QUESTION

Does the kinetic energy of drift spoil velocity saturation in an energy-transport mobility?

I model electrons in a uniform bar, standing in for germanium at a lattice temperature T₀ = 300 K. The mobility depends on the electron temperature Tₙ:

μ = μ₀/(1 + a(Tₙ − T₀)), with a = 3kμ₀/(2qτvₛ²).

Here μ₀ is the low-field mobility, τ a constant energy relaxation time and vₛ the intended saturation velocity. The uniform energy balance then gives

μ(E) = 2μ₀/(1 + √(1 + 4(μ₀E/vₛ)²)),

so v = μE tends to vₛ at high field. But that balance counts the electron energy as (3/2)kTₙ, although the electrons also drift and carry ½mv². Where does the omission enter, what is the first correction when the term is restored, and does the saturation velocity move?

My parameters are all assumed: μ₀ = 4000 cm²/(V s), vₛ = 6 × 10⁶ cm/s, τ = 1 ps, and a parabolic, isotropic band with m = 0.12 free-electron masses.

ANSWER

The saturation velocity stays at vₛ, but the electrons approach it at lower fields. The size of the effect is set by one number,

λ = mμ₀/(2qτ),

which is 0.136 for your parameters. To first order in λ, the velocity at a given field rises by at most the fraction (√2 − 1)²λ. In your model this is 2.34 percent, reached at 1650 V/cm. The derivation below assumes 0 < λ < 1. Since your parameters are assumed, the numbers describe the model and are not measured properties of germanium.

1. Conventions and the original result

q is the positive elementary charge, k is Boltzmann's constant, and v and E are magnitudes. The state is steady and uniform, and the number of electrons is fixed. Each electron receives the mean power qEv from the field and loses energy to the lattice at the rate (w − w₀)/τ. Here w is the mean kinetic energy and w₀ = (3/2)kT₀ is its equilibrium value. Hence

w − w₀ = qτvE.   (1)

Now set w = (3/2)kTₙ. With v = μE, equation (1) becomes

Tₙ − T₀ = 2qτμE²/(3k).

Multiplying by a cancels τ, q and k:

a(Tₙ − T₀) = μ₀μE²/vₛ².

Three dimensionless quantities shorten what follows:

x = μ₀E/vₛ   (field)
u = v/vₛ   (velocity)
θ = a(Tₙ − T₀)   (temperature rise)

The mobility law reads μ/μ₀ = 1/(1 + θ), and v = μE means μ/μ₀ = u/x. So x/u = 1 + θ wherever this mobility law is kept, which is the case in sections 1 to 6. The original balance is θ = xu, which gives

x(1 − u²) = u.

I write U for the positive solution of this equation and S for the square root that appears in it:

S = √(1 + 4x²),   U = (S − 1)/(2x) = 2x/(S + 1).

Dividing U by x reproduces your formula for μ(E). As x grows, U tends to 1, which is velocity saturation.

2. Where the assumption enters

It enters in the single step w = (3/2)kTₙ. Let c be the velocity of an individual electron and v the mean velocity vector. Write c = v + (c − v) and average c². The cross term vanishes because the mean of c − v is zero, so

⟨c²⟩ = v² + ⟨(c − v)²⟩.

The electron temperature is defined by the random part, (3/2)kTₙ = ½m⟨(c − v)²⟩. In a parabolic, isotropic band the mean energy is therefore

w = (3/2)kTₙ + ½mv².   (2)

This holds for any velocity distribution with finite second moments, not just for a displaced Maxwellian. The original derivation drops the last term of (2).

How much of the energy gain is drift energy? Dividing ½mv² by the gain qτvE from (1) gives

½mv²/(w − w₀) = mμ/(2qτ) = λμ/μ₀.

The share equals λ in the limit of low field and falls as the mobility falls. In your model it starts at 13.6 percent. That is a share of the energy, though, and not yet an error in the velocity.

λ can also be read as a ratio of times. With the low-field momentum relaxation time τ₀ = mμ₀/q, it is λ = τ₀/(2τ). Your parameters give τ₀ = 0.273 ps.

3. The balance with drift energy restored

Insert (2) into (1), keeping τ, a and the mobility law unchanged:

(3/2)k(Tₙ − T₀) = qτvE − ½mv².

Multiply by 2a/(3k) = μ₀/(qτvₛ²). The first term on the right becomes xu, as before. The second becomes mμ₀v²/(2qτvₛ²) = λu². Thus

θ = xu − λu².

Combining this with x/u = 1 + θ gives

x(1 − u²) = u − λu³,

or, solved for the field,

x = u(1 − λu²)/(1 − u²).   (3)

Equation (3) contains the drift energy without any expansion. It gives the field directly for each chosen velocity between 0 and vₛ.

To see that it also defines one velocity for each field, differentiate:

dx/du = [(1 − λ)(1 + u²) + λ(1 − u²)²]/(1 − u²)².

For 0 < λ < 1 and 0 ≤ u < 1 both terms in the bracket are positive, so x increases steadily with u. It starts at zero and diverges as u tends to 1. Every field therefore has one velocity below vₛ, and that velocity tends to vₛ at high field. Restoring the drift energy does not move the saturation velocity.

The direction of the change follows as well. At fixed u, the field in (3) is smaller than the field at λ = 0. Less field is needed for the same velocity, so at the same nonzero field the velocity is higher. Because θ = x/u − 1, the electron temperature is then lower. The electrons are faster and cooler than in the original model.

4. The first correction

Write (3) as F = 0, with

F(u, λ) = x(1 − u²) − u + λu³.

At λ = 0 the solution is U, and there

∂F/∂u = −(1 + 2xU) = −S,   ∂F/∂λ = U³.

Since S is not zero, the implicit function theorem gives a smooth solution u(λ) near λ = 0, with slope U³/S. The first correction is

u = U + λU³/S + …   (4)

From the expression for U it follows that U² = (S − 1)/(S + 1). The relative change of velocity, and equally of mobility at fixed field, is therefore

(u − U)/U = λ(S − 1)/[S(S + 1)] + …   (5)

At low field S ≈ 1 + 2x², and the right side of (5) behaves as λx². At high field S ≈ 2x, and it behaves as λ/(2x). The correction vanishes at both ends, so it has a maximum in between.

Setting the derivative of (5) with respect to S to zero gives S² − 2S − 1 = 0, whose root above 1 is S = 1 + √2. Hence

largest first-order change = (√2 − 1)²λ,
at μ₀E/vₛ = √((1 + √2)/2).

The saturation velocity sets the field at which the maximum sits, but not its height. The height depends on m, μ₀ and τ through λ.

5. How extra heating returns part of the temperature loss

Suppose for a moment that the power supplied by the field were held at its original value. Moving the energy λu² from random motion into drift would lower θ by λU² to first order. The lower temperature raises the mobility, however, and a faster electron receives more power from the same field. This extra heating returns part of the lost temperature.

The complete first-order change follows from θ = x/u − 1 and (4):

δθ = −λxU/S = −λ(S − 1)/(2S).   (6)

Compared with −λU², this is smaller in magnitude by the factor (S + 1)/(2S). That factor is 1 at zero field and tends to 1/2 at high field. In the high-field limit, half of the direct temperature loss is returned by extra heating.

Dividing (6) by a gives the high-field temperature shift in kelvin:

Tₙ(with drift energy) − Tₙ(without) → −λ/(2a) = −mvₛ²/(6k).

Both μ₀ and τ have cancelled. The same limit follows from (3) without expanding in λ: as u tends to 1, θ − x tends to −(1 + λ)/2, against −1/2 in the original model. For your parameters the electron temperature ends up lower by 4.75 K.

6. Size in your model

The characteristic field is vₛ/μ₀ = 1500 V/cm. The entries below compare the original velocity U with the velocity u from (3), both in units of vₛ. "First order" is the rise from (5), and "full" is the rise from the numerical root of (3). The last entry is the fall in electron temperature, also from the full relation.

E = 500 V/cm
U = 0.3028, u = 0.3060
first order 1.04 %, full 1.07 %, cooler by 0.814 K

E = 1000 V/cm
U = 0.5000, u = 0.5109
first order 2.05 %, full 2.17 %, cooler by 1.98 K

E = 2000 V/cm
U = 0.6930, u = 0.7100
first order 2.30 %, full 2.46 %, cooler by 3.21 K

E = 5000 V/cm
U = 0.8612, u = 0.8746
first order 1.50 %, full 1.56 %, cooler by 4.15 K

E = 20000 V/cm
U = 0.9632, u = 0.9678
first order 0.474 %, full 0.480 %, cooler by 4.61 K

The maximum of the first-order formula is 2.34 percent. Maximising the full ratio u/U along (3) gives 2.50 percent, at 1640 V/cm. The first-order value is thus slightly low, and the next term of the expansion shows why. Collecting the terms of order λ² in F = 0 gives

λ²U⁵(5S + 1)/(2S³).

This term is positive at every nonzero field. Its ratio to the first correction is λU²(5S + 1)/(2S²). At the first-order maximum, that ratio is 6.34 percent in your model.

The rise in velocity has a single maximum, near 1640 V/cm in the full relation, and falls off towards both lower and higher fields. The plot shows this rise against the field, from the full relation (3) and from the first-order formula (5), with μ₀ = 4000 cm²/(V s), vₛ = 6 × 10⁶ cm/s, τ = 1 ps and m = 0.12 free-electron masses held fixed. The first-order curve runs slightly below the full one, most visibly around the maximum.

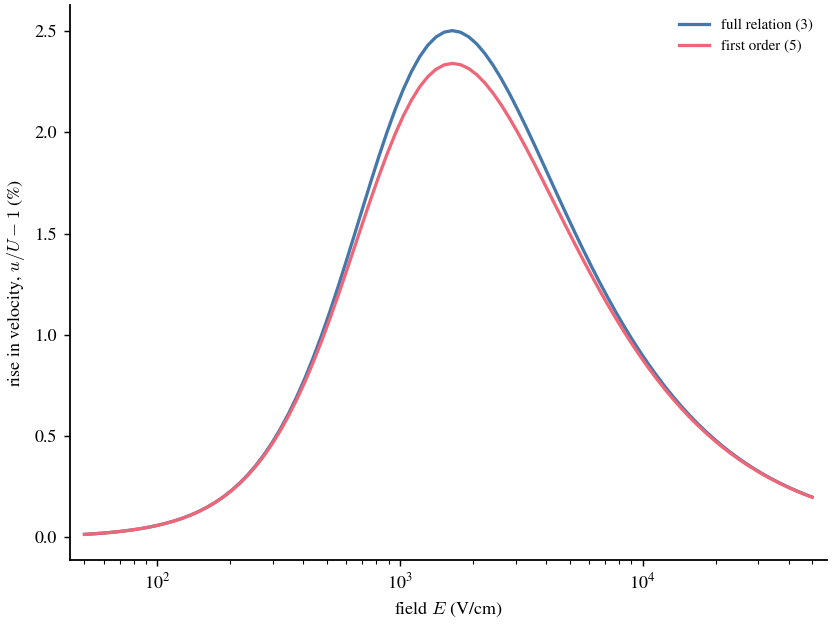

The energy relaxation time decides how much this matters, because λ is proportional to 1/τ. With the other parameters unchanged, the first-order maximum equals 1 percent when τ = 2.34 ps. A longer τ brings it below that value, and a shorter one raises it.

7. Two ways to keep the original velocity curve

The first is to let the mobility depend on the mean energy instead of the random temperature:

μ = μ₀/(1 + b(w − w₀)), with b = μ₀/(qτvₛ²).

Equation (1) then gives b(w − w₀) = μ₀μE²/vₛ² directly. The original quadratic returns, and with it your formula for μ(E), whatever the mass. Equation (2) is never needed.

This also settles a question of definition. If the variable called temperature in your simulator is 2w/(3k), it already contains the drift energy, and the original formula needs no correction. If it is the random temperature of section 2, the correction applies.

The second way keeps the random temperature but changes the mobility law. Require the velocity to follow x = u/(1 − u²) while the balance includes drift energy. Write g = μ/μ₀. The required velocity curve gives g = u/x = 1 − u², and the balance θ = xu − λu² becomes

θ = (1 − g)(1 − λg)/g.

This is a quadratic in g:

λg² − (1 + λ + θ)g + 1 = 0.

The root that equals 1 at θ = 0 is

μ/μ₀ = 2/[1 + λ + θ + √((1 + λ + θ)² − 4λ)], with θ = a(Tₙ − T₀).

For λ → 0 it reduces to 1/(1 + θ), your original law. For λ between 0 and 1 it reproduces your μ(E) in the uniform steady state with the drift energy included.

For your model, then, the choice is between accepting a velocity rise of at most 2.50 percent and using either of these two laws. The saturation velocity is vₛ in all three cases.